\section{Bulk voltage in the self-bias formula}

A capacitive discharge with a blocking capacitor has the voltage $\phi(t)+\eta$ on its powered electrode. Here $\phi$ is the applied ac voltage with extrema $\phi_{\max}>0$ and $\phi_{\min}<0$, $\eta$ is the dc self-bias, and ground is at zero. The familiar result is
\begin{equation}
\eta_0=-\frac{\phi_{\max}+\varepsilon\,\phi_{\min}}{1+\varepsilon},\qquad
\varepsilon=\frac{\hat V_g}{\hat V_p},
\end{equation}
where $\hat V_g$ and $\hat V_p$ are the largest magnitudes of the grounded and powered sheath voltages. It assumes that the plasma bulk carries no voltage. Below, that assumption is dropped and the first correction is evaluated for a model of a sawtooth-driven SF$_6$ discharge that etches a silicon wafer on the powered electrode.

\subsection{Where the assumption enters}

Count voltages from the powered electrode to ground. The powered sheath then contributes $V_p\le 0$, the grounded sheath $V_g\ge 0$, and the bulk $V_b$:
\begin{equation}
\phi(t)+\eta=V_p+V_g+V_b .
\end{equation}
Floating voltages are neglected, so a collapsed sheath has zero voltage. If $V_b=0$ as well, the powered sheath is collapsed at $\phi_{\max}$ and the grounded one at $\phi_{\min}$:
\begin{equation}
\phi_{\max}+\eta=\hat V_g,\qquad \phi_{\min}+\eta=-\hat V_p .
\end{equation}
Setting $\hat V_g=\varepsilon\hat V_p$ gives $\eta_0$. The assumption is thus used twice: it sets the voltage left for the sheaths, and it makes the sheath extrema coincide in time with those of $\phi$.

\subsection{A bulk with resistance and inertia}

Premises: both electrodes have area $A$; the ion profiles are fixed in time; the sheaths contain no electrons; particle currents to the electrodes are neglected in the charge balance within a cycle. The bulk has uniform electron density $n_e$, electrons carry its current, and its displacement current is neglected. With collision frequency $\nu$ and $\omega_p^2=e^2n_e/(\varepsilon_0m_e)$, the electron momentum equation gives, for a bulk of length $\ell$ and current $I$ towards ground,
\begin{equation}
V_b=L\dot I+RI,\qquad L=\frac{\ell}{\varepsilon_0A\,\omega_p^2},\qquad R=\nu L .
\end{equation}

Let $Q$ be the charge in the grounded sheath, so that $I=\dot Q$. The powered sheath loses what the grounded one gains, and the total sheath voltage is a function $V_s(Q)$. Moving a sheath edge at distance $s$ from its electrode by $ds$ uncovers a charge $dQ_s$ and adds $s\,dQ_s/(\varepsilon_0A)$ to the magnitude of that sheath's voltage. When one sheath is collapsed and the other has its full width $\hat s$, therefore,
\begin{equation}
\frac{dV_s}{dQ}=\frac1C=\frac{\hat s}{\varepsilon_0A}.
\end{equation}

\subsection{The correction}

The equation of motion is $\phi+\eta=V_s(Q)+R\dot Q+L\ddot Q$. The grounded sheath peaks at the time $t_*$ when $Q$ is largest. There $\dot Q=0$, the resistive voltage vanishes, and
\begin{equation}
\hat V_g=\phi(t_*)+\eta-L\ddot Q(t_*).
\end{equation}
Differentiating the equation of motion once and setting $\dot Q=0$ gives $\dot\phi(t_*)=R\ddot Q+L\dddot Q$. This holds even though $R$ and $L$ vary with $Q$ through $\ell$, since those terms contain $\dot Q$.

Define $\tau=RC$ and $\theta^2=LC$. Both times are taken as short compared with the time scale of $\phi$, and terms are kept to second order in them, on the periodic solution that continues the one for $R=L=0$. To leading order $\ddot Q=C\ddot\phi$ at the maximum, so the sheath peak lags by $t_*-t_{\max}=\tau$. With the curvature $K_+=|\ddot\phi(t_{\max})|$,
\begin{equation}
\hat V_g=\phi_{\max}+\eta+\Delta_+,\qquad
\Delta_+=K_+\left(\theta_+^2-\tfrac12\tau_+^2\right).
\end{equation}
The same steps at the minimum give $\hat V_p=-\phi_{\min}-\eta+\Delta_-$. Inserting $r_\pm=\ell_\pm/\hat s_\pm$, the ratio of bulk length to expanded sheath width at each extremum, yields
\begin{equation}
\Delta_\pm=\frac{K_\pm r_\pm}{\omega_p^2}\left(1-\frac{\nu^2r_\pm}{2\omega_p^2}\right).
\end{equation}
Finally, $\hat V_g=\varepsilon\hat V_p$ gives
\begin{equation}
\boxed{\;\eta=\eta_0+\frac{\varepsilon\Delta_--\Delta_+}{1+\varepsilon}\;}
\end{equation}
with $\varepsilon$ the actual ratio of the sheath voltages. Relative to the magnitudes of $\phi+\eta$ at its extrema, inertia raises the sheath peaks. Resistance lowers them, because the sheath peaks after the drive has passed its extremum. The two effects cancel at an extremum where $\nu^2r=2\omega_p^2$.

\subsection{Curvature of the sawtooth}

Take the three-harmonic sawtooth
\begin{equation}
\phi=\phi_0\left(\sin\omega t+\tfrac12\sin2\omega t+\tfrac13\sin3\omega t\right).
\end{equation}
Its derivative is $\phi_0\,\omega\cos2\omega t\,(1+2\cos\omega t)$. Comparing the stationary points places the maximum at $\omega t=\pi/4$ and, since $\phi$ is odd, the minimum at $-\pi/4$. Hence
\begin{equation}
\phi_{\max}=-\phi_{\min}=\phi_0\left(\tfrac12+\tfrac{2\sqrt2}{3}\right),\qquad
K_\pm=2(1+\sqrt2)\,\omega^2\phi_0 .
\end{equation}
Reversing the waveform in time changes neither the extrema nor the curvatures. At this order the direction of the steep flank can therefore change $\eta$ only through the discharge parameters, such as $\varepsilon$ and the sheath widths.

\subsection{Size in the SF$_6$ etch model}

The drive has a fundamental frequency of 13.56 MHz and a peak-to-peak voltage of 400 V; the electrode gap is 25 mm. The remaining inputs are assumed model parameters: $\varepsilon=0.6$, a full powered-sheath width of 5 mm, an electron plasma frequency $\omega_p/2\pi$ of 280 MHz, and $\nu=300\ \mu\mathrm{s}^{-1}$.

The ion density is also assumed uniform within each sheath, so $\hat V=\hat Q\hat s/(2\varepsilon_0A)$. Each sheath in turn holds the whole transferred charge $\hat Q$, hence $\hat s_g=\varepsilon\hat s_p$, which is 3 mm. The bulk length at each extremum is the gap minus the expanded sheath.

\begin{center}
\begin{tabular}{lcc}
Extremum of $\phi$ & $r$ & $\Delta$ (V)\\
\hline
maximum & 7.33 & 10.3\\
minimum & 4 & 5.91
\end{tabular}
\end{center}

The uncorrected bias is $\eta_0=-50$ V. The bulk adds $-4.21$ V, which is 8.4\,\% of $\eta_0$, and the corrected bias is $-54.2$ V. The correction is negative because the expanded grounded sheath is the thinner one: it leaves a longer bulk and has the larger capacitance, so $\Delta_+$ outweighs $\varepsilon\Delta_-$.

The wafer sees the change through $\hat V_p$, which rises from 250 V to 260 V. With a fixed ion profile, the field at each point of the sheath is strongest at full expansion. A singly charged positive ion that starts at rest in the powered sheath therefore gains at most $e\hat V_p$, and this ceiling rises from 250 eV to 260 eV.

\subsection{Check on higher orders}

At the maximum, the expansion parameters for the third harmonic are $3\omega\theta_+=0.39$ and $3\omega\tau_+=0.18$. To gauge the omitted orders, freeze $C$, $R$ and $L$ at their values at one extremum. The circuit is then linear, and harmonic $k$ of the sheath voltage is that of $\phi$ divided by
\begin{equation}
1-k^2\omega^2\theta^2+ik\omega\tau .
\end{equation}
Summing the harmonics and locating the peak, once with the values for each extremum, gives a bias shift of $-5.39$ V in place of $-4.21$ V. For these frozen circuits the second-order formula has the right sign and supplies 78\,\% of the shift.

Replacing the second-order expansion by the full response of the frozen circuits gives the two bias shifts plotted here against the electron plasma frequency, with $\nu=300\ \mu\mathrm{s}^{-1}$, $\varepsilon=0.6$, a full powered-sheath width of 5 mm, and the drive and electrode gap held fixed. Both shifts are negative and shrink as the plasma frequency rises, and the curves draw together. Towards low plasma frequency they separate, and the second-order formula increasingly underestimates the size of the shift.

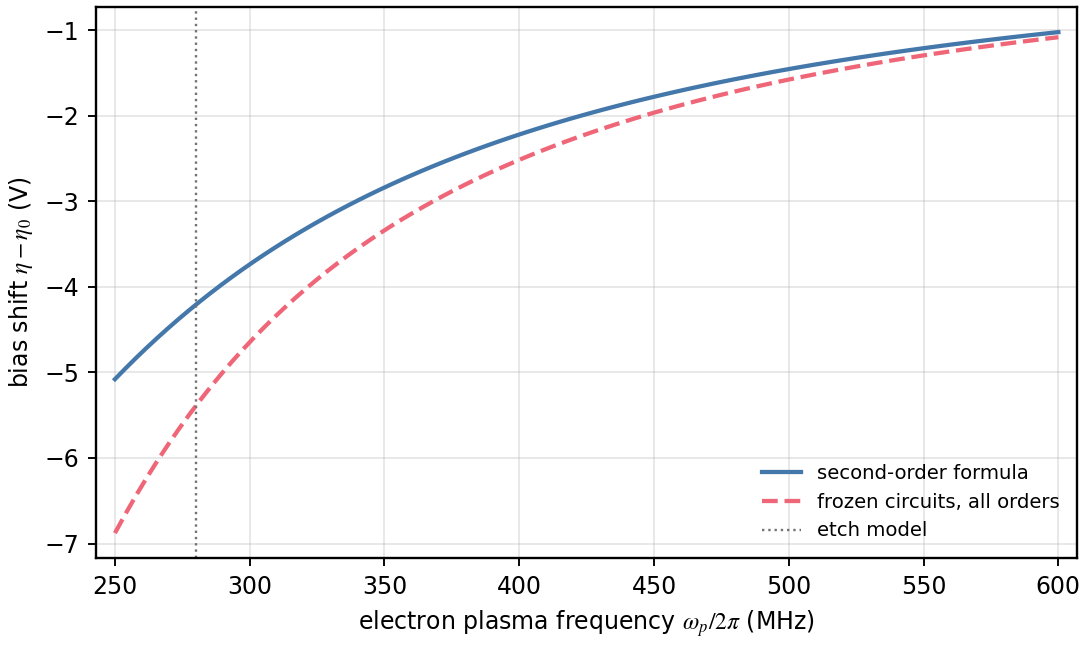

